# Prediction: a drifting zero would clear the salmon dots from panel (c)

The curves model a film growing on a wafer. Early layers are tensile (positive stress), later ones compressive, and buried layers keep their stress. The film's force per unit width is $f$, its thickness $h$. With buried layers frozen, the slope $df/dh$ is the stress of the material now arriving.

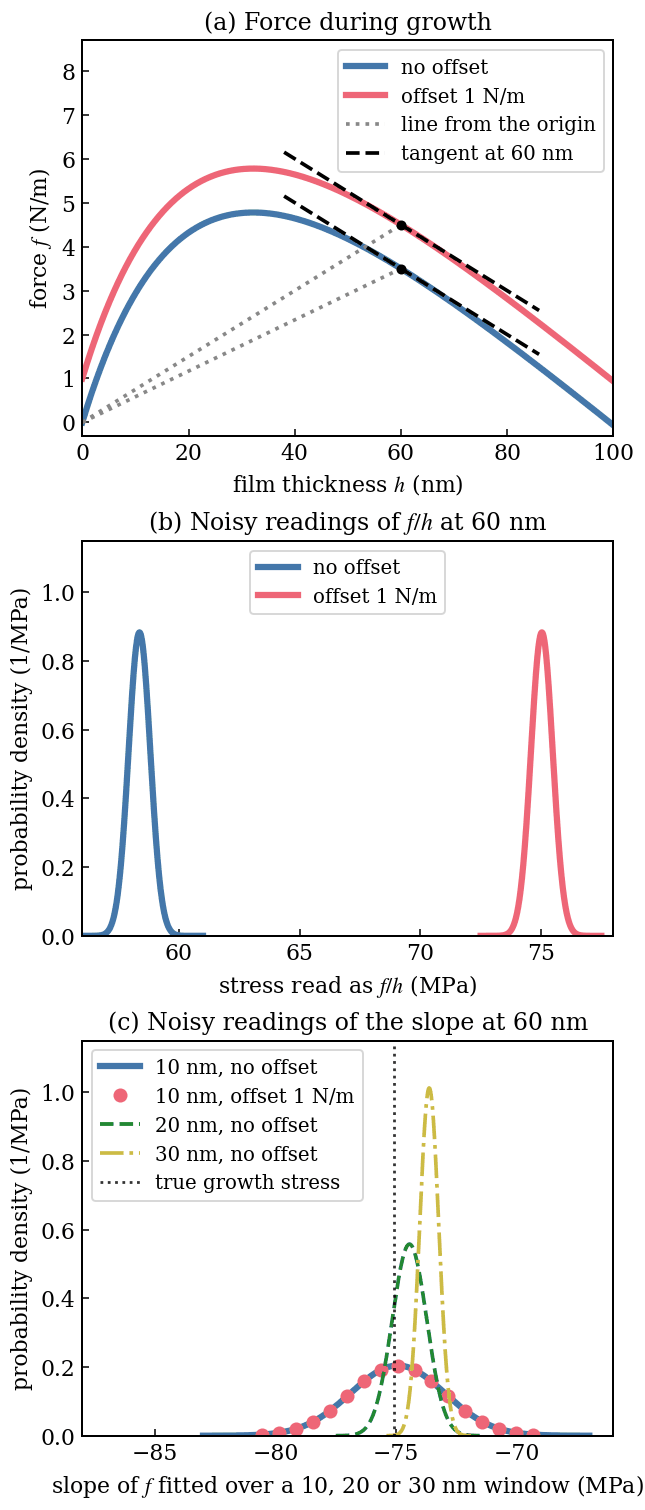

## Why the slope is protected now

In (a), the salmon curve is the blue one lifted equally everywhere. The lines from the origin to the two black points therefore differ in steepness, while the tangents stay parallel. In (b) the lift separates the peaks; in (c) the salmon dots sit on the blue curve. A constant error adds the same force at both ends of a fitting window, so it cancels from the slope.

## Change one thing: let the offset grow

**Prediction.** Replace the constant offset by one that starts at zero and rises in proportion to thickness, reaching 1 N/m at 60 nm. An instrument zero drifting steadily during growth at constant rate would do this.

The salmon curve in (a) would start at the origin but still pass through the upper black point. Panel (b) would therefore not change at all.

Panel (c) would. For an error proportional to $h$, error divided by thickness equals error slope. The distance between the two peaks in (b) is thus also the distance by which the dots must move to the right in (c). Carry it over from their present crest: they land around $-58$ MPa, beyond the edge of the panel, in a hump of unchanged width. The dotted line marking the true growth stress stays where it is.

A wider window would not help. It averages down random noise, but a straight drift has the same slope in every window. The slope reading is stable against an error in $f$ only while that error stands still.